ENHANCEMENT OF THE SPIN–ORBIT SPLITTING BY U IN A CUBIC t2g SHELL

Question

A nonmagnetic t2g shell on a cubic site has spin–orbit parameter λ > 0. It is treated by DFT+U in the Dudarev form with Ueff = U − J ≥ 0. Show that the +U potential replaces λ by

  λ_eff = λ + (2/3) Ueff (n₃ − n₁),

where n₃ and n₁ are the occupations per state of the j_eff = 3/2 and j_eff = 1/2 levels. Solve the self-consistency condition for four electrons in a simple band model, and evaluate it for a model of the Ir⁵⁺ shell in Ba₂YIrO₆.

Premises and conventions

(a) The correlated subspace consists of the six orthonormal, fixed spin-orbitals yz, zx, xy with spin up or down. Spin–orbit elements between t2g and eg are left out.
(b) Angular momenta are in units of ħ. The on-site Hamiltonian without U is h = ε₀ + λ L·s, with L the orbital angular momentum of the d shell projected onto t2g. Both ε₀ and λ are held fixed when Ueff changes.
(c) The occupation matrix is n_ab = Σ_k f_k ⟨a|ψ_k⟩⟨ψ_k|b⟩. It includes the elements that are off-diagonal in spin.
(d) The state is invariant under the cubic rotations acting jointly on orbitals and spins.

Solution

Step 1. Levels without U

Apply L_z = −i(x ∂/∂y − y ∂/∂x) to the angular parts of the orbitals:

  L_z(yz) = −i zx
  L_z(zx) = +i yz
  L_z(xy) = −i(x² − y²)

The last function belongs to eg, so its projection onto t2g is zero. For p orbitals the same operator gives L_z x = +i y, L_z y = −i x and L_z z = 0. With the assignment yz → x, zx → y, xy → z, the projected L_z is therefore minus the L_z of a p shell. Cyclic permutation of x, y, z gives the same for the other two components. Hence L = −l, where l is an angular momentum with l = 1, and

  h = ε₀ − λ l·s.

Let j = l + s, the j_eff of the question. Then l·s = [j(j+1) − 2 − 3/4]/2, which gives

  j = 3/2 (four states): l·s = +1/2, energy ε₀ − λ/2
  j = 1/2 (two states): l·s = −1, energy ε₀ + λ

The splitting, upper minus lower level, is Δ₀ = 3λ/2.

Step 2. The occupation matrix is diagonal in j

By premise (d), n commutes with the representation of the cubic double group on the six states. The matrices that commute with a unitary representation of a finite group form a linear space. Its dimension is the group average of |χ|², where χ is the character.

Here χ is the product of the t2g character and the spin character 2cos(θ/2), θ being the rotation angle. The two double-group elements belonging to one rotation differ in the sign of χ, so it suffices to average over the 24 rotations:

  class       number   t2g   |spin|²   contribution
  identity    1        3     4         36
  C3          8        0     1         0
  C2 (axes)   3        −1    0         0
  C4          6        −1    2         12
  C2′         6        1     0         0

The average is (36 + 12)/24 = 2. Inversion acts as the identity on d orbitals and on spins, and adds no condition.

Two independent commuting matrices are already known. The scalar product L·s is invariant under joint rotations, and the t2g subspace is invariant under cubic ones. So l·s commutes with the representation, and so do the projectors P₃ and P₁ onto j = 3/2 and j = 1/2. They span the two-dimensional space, and therefore

  n = n₃ P₃ + n₁ P₁.

Since n is Hermitian, n₃ and n₁ are real. They are the occupations per state.

Step 3. The Dudarev potential

The energy correction is

  E_U = (Ueff/2) Tr(n − n²).

Because Tr(n δn) = Tr(δn n), its first variation is

  δE_U = (Ueff/2) Tr(δn − 2n δn) = Tr(V δn), with V = Ueff(1/2 − n).

A variation of ⟨ψ_k| changes n_ab by f_k ⟨a|ψ_k⟩⟨δψ_k|b⟩. Hence δE_U = f_k ⟨δψ_k| Σ_ab |b⟩V_ba⟨a| ψ_k⟩, and V is the matrix added to the on-site Kohn–Sham Hamiltonian.

Step 4. The potential has the form of a spin–orbit term

From the eigenvalues +1/2 and −1 of l·s,

  P₃ = (2/3)(1 + l·s), P₁ = (1/3)(1 − 2 l·s).

Insert these into n:

  n = (2n₃ + n₁)/3 + (2/3)(n₃ − n₁) l·s.

The total on-site Hamiltonian becomes

  h + V = ε₀ + Ueff[1/2 − (2n₃ + n₁)/3] − [λ + (2/3)Ueff(n₃ − n₁)] l·s.

The first two terms shift all six levels equally. The last has the form −λ_eff l·s, so that

  λ_eff = λ + (2/3) Ueff (n₃ − n₁),
  Δ = (3/2) λ_eff = 3λ/2 + Ueff (n₃ − n₁).

This is the required result. For Ueff > 0 the splitting grows when the lower level has the larger occupation per state.

Step 5. Self-consistency for four electrons

The occupations depend on Δ, so a model of the bands is needed. Let the local density of states of each j state be a rectangle of full width W and height 1/W, centred at its on-site level. Let the temperature be zero, and consider solutions with Δ ≥ 0. Write p = n₃ − n₁. The electron count 4n₃ + 2n₁ = 4 gives

  n₃ = (2 + p)/3, n₁ = (2 − 2p)/3.

If Δ < W, the rectangles overlap. With the Fermi level μ inside both, n_j = 1/2 + (μ − ε_j)/W, and subtraction gives p = Δ/W. This lies between 0 and 1, so both levels are partly filled, as supposed. If Δ ≥ W, the four lower states are full and the two upper ones empty, so p = 1. Together, p = min(Δ/W, 1), and the condition to solve is

  g(Δ) = Δ − 3λ/2 − Ueff min(Δ/W, 1) = 0.

The function g is linear on each side of Δ = W, with g(0) = −3λ/2 < 0 and slope 1 above W. The sign of g(W) = W − 3λ/2 − Ueff separates two cases.

Case A: 3λ/2 + Ueff < W. Then g(W) > 0, and the single zero lies below W:

  Δ = (3λ/2)/(1 − Ueff/W), λ_eff = λ/(1 − Ueff/W).

Case B: 3λ/2 + Ueff ≥ W. Then g(W) ≤ 0, there is no zero below W, and the single zero is

  Δ = 3λ/2 + Ueff, λ_eff = λ + 2Ueff/3.

In case B the rectangles are separated by the gap E_g = Δ − W = 3λ/2 + Ueff − W.

Step 6. Numerical illustration: a model of the d⁴ shell in Ba₂YIrO₆

The formal charges Ba²⁺, Y³⁺ and O²⁻ leave Ir⁵⁺, which has four 5d electrons. They are placed in the cubic t2g shell of the premises. The assumed parameters are λ = 0.4 eV, Ueff = 1.5 eV and W = 1.0 eV, so the results below belong to the model.

Start without U. The splitting is Δ₀ = 0.600 eV, which is less than W. Thus

  p = Δ₀/W = 0.600, n₃ = 0.867, n₁ = 0.267.

First step with U. These occupations give

  λ_eff = 1 eV, Δ = 1.50 eV.

This splitting exceeds W, so the new occupations are n₃ = 1 and n₁ = 0.

Second step with U. Now p = 1, and

  λ_eff = λ + 2Ueff/3 = 1.40 eV,
  Δ = 3λ/2 + Ueff = 2.10 eV.

This Δ also exceeds W, so the occupations repeat and the solution is self-consistent. It is case B, since 3λ/2 + Ueff > W.

The splitting Δ is plotted against Ueff for fixed λ = 0.4 eV and W = 1.0 eV, once from the self-consistent solution and once from the first step, which uses the occupations found without U. The self-consistent curve steepens until it reaches W at Ueff = W − 3λ/2 = 0.400 eV, where case A meets case B, and then rises linearly; its height above the line Δ = W is the gap. The first step gives a smaller splitting at every Ueff > 0.

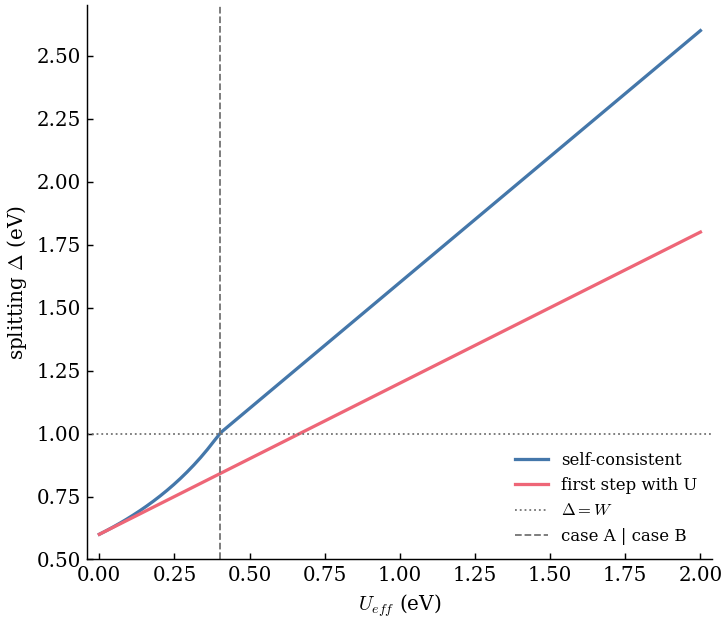

Answer: in the model, U raises the spin–orbit parameter from 0.4 eV to 1.40 eV, a factor of 3.50. The gap between the filled j_eff = 3/2 and the empty j_eff = 1/2 states is E_g = 1.10 eV.